# Boron compensation of SiGe misfit: limits and scaling

## The linear lattice law

Consider a uniform model SiGe:B layer on a thick Si(001) substrate. Both have the diamond structure, and the substrate has lattice parameter $a_0$ and site density $N=8/a_0^3$. Germanium occupies a fraction $x>0$ of the layer's sites and boron a fraction $y$, each in place of silicon, so that $x+y\le 1$. The substitutional boron concentration is counted per volume of the substrate lattice, $C_B=Ny$.

The stress-free lattice parameter of the layer is taken to be linear in both solutes,

$$a=a_0\,(1+e_{\rm Ge}x+\beta_B C_B),$$

with assumed constants $a_0$, $e_{\rm Ge}>0$ and $\beta_B<0$. The misfit, defined as $f=(a-a_0)/a_0$, is then

$$f=e_{\rm Ge}x-|\beta_B|C_B. \tag{1}$$

It vanishes at the compensation concentration

$$C_B^*=\frac{e_{\rm Ge}x}{|\beta_B|}. \tag{2}$$

Define the strain-equivalent germanium fraction by $f=e_{\rm Ge}x_{\rm eq}$. Equation (1) gives

$$x_{\rm eq}=x-\Delta x,\qquad \Delta x=\frac{|\beta_B|C_B}{e_{\rm Ge}}. \tag{3}$$

The reduction $\Delta x$ is independent of $x$. For $C_B\le C_B^*$, an undoped alloy of fraction $x_{\rm eq}$ has the same misfit as the doped one. For $C_B>C_B^*$, $x_{\rm eq}$ is negative and corresponds to no undoped alloy.

## Dimensional analysis

The five quantities $a_0$, $\beta_B$, $C_B$, $x$ and $e_{\rm Ge}$ involve one dimension, length, because $\beta_B$ is a volume and $C_B$ an inverse volume. They form four dimensionless groups: $x$, $e_{\rm Ge}$, $y$ and $k=|\beta_B|N$. In these terms $f=e_{\rm Ge}x-ky$, so one boron atom cancels the expansion of $k/e_{\rm Ge}$ germanium atoms.

Linearity reduces the four groups to two, the undoped misfit $f_0$ and the compensation ratio $\eta$:

$$f=f_0(1-\eta),\qquad f_0=e_{\rm Ge}x,\qquad \eta=\frac{C_B}{C_B^*}=\frac{\Delta x}{x}. \tag{4}$$

All compositions therefore fall on one line when $f/f_0$ is expressed through $\eta$. Small $\eta$ means dilute boron or a germanium fraction large compared with $\Delta x$, and large $\eta$ means the reverse.

Let layer and substrate be linearly elastic and isotropic, with the same assumed shear modulus $\mu$ and Poisson ratio $\nu$, and let $|f|\ll1$. A thickness $h$ adds the group $H=h/b$, where $b=a_0/\sqrt2$ is the length of the Burgers vector. No quantity in the list other than $\mu$ contains the dimension of energy. Hence $\mu$ sets the scale of stress and energy density, and it cannot enter a critical thickness, which must be $b$ times a function of $f_0$, $\eta$ and $\nu$.

## Weak and strong doping

A coherent layer adopts the in-plane lattice parameter $a_0$. Its in-plane strain is

$$\varepsilon=\frac{a_0-a}{a}=-\frac{f}{1+f}=-f+f^2-\dots$$

The strain vanishes at the same concentration (2) as the misfit. We keep the first term, whose relative correction is of size $|f|$. Hooke's law with a traction-free surface gives the in-plane stress and the elastic energy per volume,

$$\sigma=-Mf,\qquad u=Mf^2=u_0(1-\eta)^2,\qquad M=2\mu\,\frac{1+\nu}{1-\nu},$$

where $u_0=Mf_0^2$. The response to a fractional change in doping at fixed $x$ is measured by

$$S=\frac{\partial\ln|f|}{\partial\ln C_B}=-\frac{\eta}{1-\eta}.$$

**Weak doping, $\eta\ll1$.** Germanium dominates and the layer is compressed. The energy is $u/u_0=1-2\eta+\eta^2$, so to first order its fractional decrease is twice that of the misfit. The sensitivity is $S=-\eta-\eta^2-\dots$ The energy is halved at $\eta=1-1/\sqrt2$. At $\eta=1/2$ the misfit is halved and $|S|$ reaches 1.

**Near compensation, $|1-\eta|\ll1$.** The stress passes linearly through zero and the energy has a quadratic minimum. Since $|S|\simeq1/|1-\eta|$, a fractional error in $C_B$ as small as $|1-\eta|$ changes the residual misfit by an amount comparable to itself.

**Strong doping, $\eta\gg1$.** Boron dominates and the layer is in tension. Germanium now supplies the correction:

$$f=-|\beta_B|C_B\left(1-\frac1\eta\right),\qquad u=M\beta_B^2C_B^2\left(1-\frac2\eta+\frac1{\eta^2}\right),$$

and $S=1+1/\eta+\dots$ The crossover between compression and tension is $\eta=1$, or $x=\Delta x$ at fixed doping. Boron lowers the elastic energy for $0<\eta<2$ and raises it for $\eta>2$.

## Thin and thick layers

Consider one straight interfacial dislocation whose Burgers vector makes an angle $\pi/3$ with its line and has an in-plane edge component $b/2$. With the sign that relieves the misfit, it releases the work $M|f|hb/2$ per unit length. For $h\ge b$ its line energy is taken to be

$$E_d=\frac{\mu b^2(1-\nu/4)}{4\pi(1-\nu)}\,(1+\ln H),$$

where the 1 added to the logarithm is an assumed core contribution. We call the layer stable if this dislocation does not lower the energy. Equating work and line energy gives the critical thickness $h_c=bH_c$:

$$|f|=K\,\frac{1+\ln H_c}{H_c},\qquad K=\frac{1-\nu/4}{4\pi(1+\nu)}. \tag{5}$$

The function $(1+\ln H)/H$ decreases monotonically from 1 at $H=1$ toward zero. There is thus one root $H_c>1$ for $0<|f|<K$. With $L=1+\ln H_c$, equation (5) becomes

$$h_c=\frac{bKL}{f_0|1-\eta|},\qquad L=\Lambda+\ln L,\qquad \Lambda=1+\ln\frac{K}{|f|}. \tag{6}$$

**Weak doping.** Logarithmic differentiation of (5) gives $d\ln h_c/d\ln|f|=-L/(L-1)$. Let $f_0<K$, and let $h_{c0}$ and $L_0$ refer to the undoped layer. Then

$$\frac{h_c}{h_{c0}}=1+\frac{L_0}{L_0-1}\,\eta+O(\eta^2). \tag{7}$$

**Near compensation.** As $\eta\to1$, $\Lambda$ grows without bound. Iterating (6) gives $L=\Lambda+\ln\Lambda+(\ln\Lambda)/\Lambda+\dots$, so $h_c$ diverges as $|1-\eta|^{-1}$ times a logarithm.

**Strong doping.** On the tensile side $h_c$ falls again, and the branch ends with $h_c=b$ at $\eta=1+K/f_0$. The expansion $(1+\ln H)/H=1-(H-1)^2/2+\dots$ shows that this end is approached as $H_c\simeq1+\sqrt{2(1-|f|/K)}$.

For a prescribed thickness, the same balance defines a window of stable doping,

$$|1-\eta|\le w,\qquad w=\frac{K}{f_0}\,\frac{1+\ln H}{H}. \tag{8}$$

The crossover $w=1$ lies at $h=h_{c0}$. A thinner layer is stable without boron. A thicker one needs $C_B$ between $(1-w)C_B^*$ and $(1+w)C_B^*$, and this window narrows as $(\ln H)/H$ for large $H$.

## Limited substitution

Equation (1) contains substitutional boron. To separate it from the total concentration $C_T$, assume a saturation law with a ceiling $C_m$, and assume that the remaining boron leaves the lattice parameter unchanged:

$$C_B=\frac{C_T}{1+s},\qquad \eta=\eta_m\frac{s}{1+s},\qquad s=\frac{C_T}{C_m},\qquad \eta_m=\frac{C_m}{C_B^*}.$$

For $s\ll1$, $\eta=\eta_m(s-s^2+\dots)$, whose first term is full substitution. For $s\gg1$, $\eta=\eta_m(1-1/s+\dots)$. At the crossover $s=1$, half the boron is substitutional.

Setting $\eta=1$ gives $s=1/(\eta_m-1)$. Compensation at finite $C_T$ therefore requires $\eta_m>1$, that is, $x<x_m=|\beta_B|C_m/e_{\rm Ge}$. For $x>x_m$ the misfit stays above the floor $f_0(1-\eta_m)$.

## Numbers for a contact layer

Take $x$ = 0.5, a total boron concentration of 10²¹ cm$^{-3}$ and $h$ = 20 nm. The assumed parameters are $a_0$ = 0.54 nm, $e_{\rm Ge}$ = 0.04, $|\beta_B|$ = 6 × 10⁻²⁴ cm$^3$, $\mu$ = 50 GPa, $\nu$ = 0.25 and, for the saturating case, $C_m$ = 2 × 10²¹ cm$^{-3}$. All results below belong to this model.

With full substitution, boron occupies 1.97 % of the sites, and each atom offsets 7.62 germanium atoms, giving $\Delta x$ = 0.150. Compensation requires $C_B^*$ = 3.33 × 10²¹ cm$^{-3}$, or 6.56 % of the sites.

| Quantity | Undoped | Full substitution | Saturating |
|---|---|---|---|
| $\eta$ | 0 | 0.300 | 0.200 |
| $f$ (%) | 2 | 1.40 | 1.60 |
| $x_{\rm eq}$ | 0.500 | 0.350 | 0.400 |
| $\sigma$ (GPa) | −3.33 | −2.33 | −2.67 |
| $u/u_0$ | 1 | 0.490 | 0.640 |
| $h_c$ (nm) | 3.74 | 6.15 | 5.12 |

The fully substituted layer lies on the compressive side, just beyond the point where the energy is halved. The first-order estimate $1-2\eta$ gives 0.400 for its energy ratio, against 0.490 with the quadratic term. Equation (7) gives $h_c/h_{c0}$ = 1.43, against 1.65 from (6).

At the chosen thickness $w$ = 0.283, so stability requires a substitutional concentration between 2.39 × 10²¹ and 4.28 × 10²¹ cm$^{-3}$. The given concentration lies below this window. In the saturating case $\eta_m$ = 0.600 and $x_m$ = 0.300, and the misfit floor is 0.800 %. Since $\eta_m<1-w$, no total boron concentration brings that model layer into the stable window.

The thickness $h$ is varied in the plot of the two edges $(1\pm w)C_B^*$ of the window (8), with $x$ = 0.5 and the assumed parameters held fixed. The layer is stable between the curves, which close in symmetrically on $C_B^*$ = 3.33 × 10²¹ cm$^{-3}$ as it thickens. The lower edge rises above the ceiling $C_m$ before $h$ reaches the chosen 20 nm, so with saturating substitution only thinner layers can be stable.

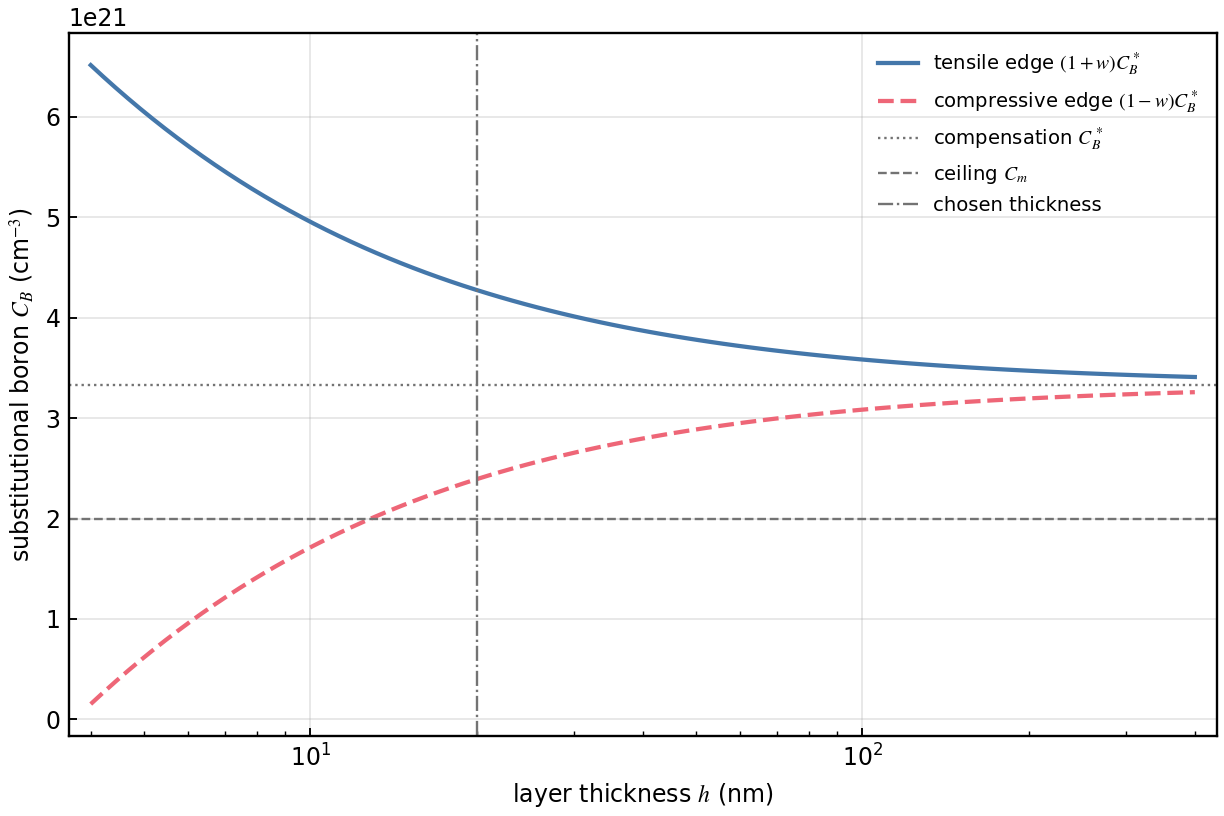

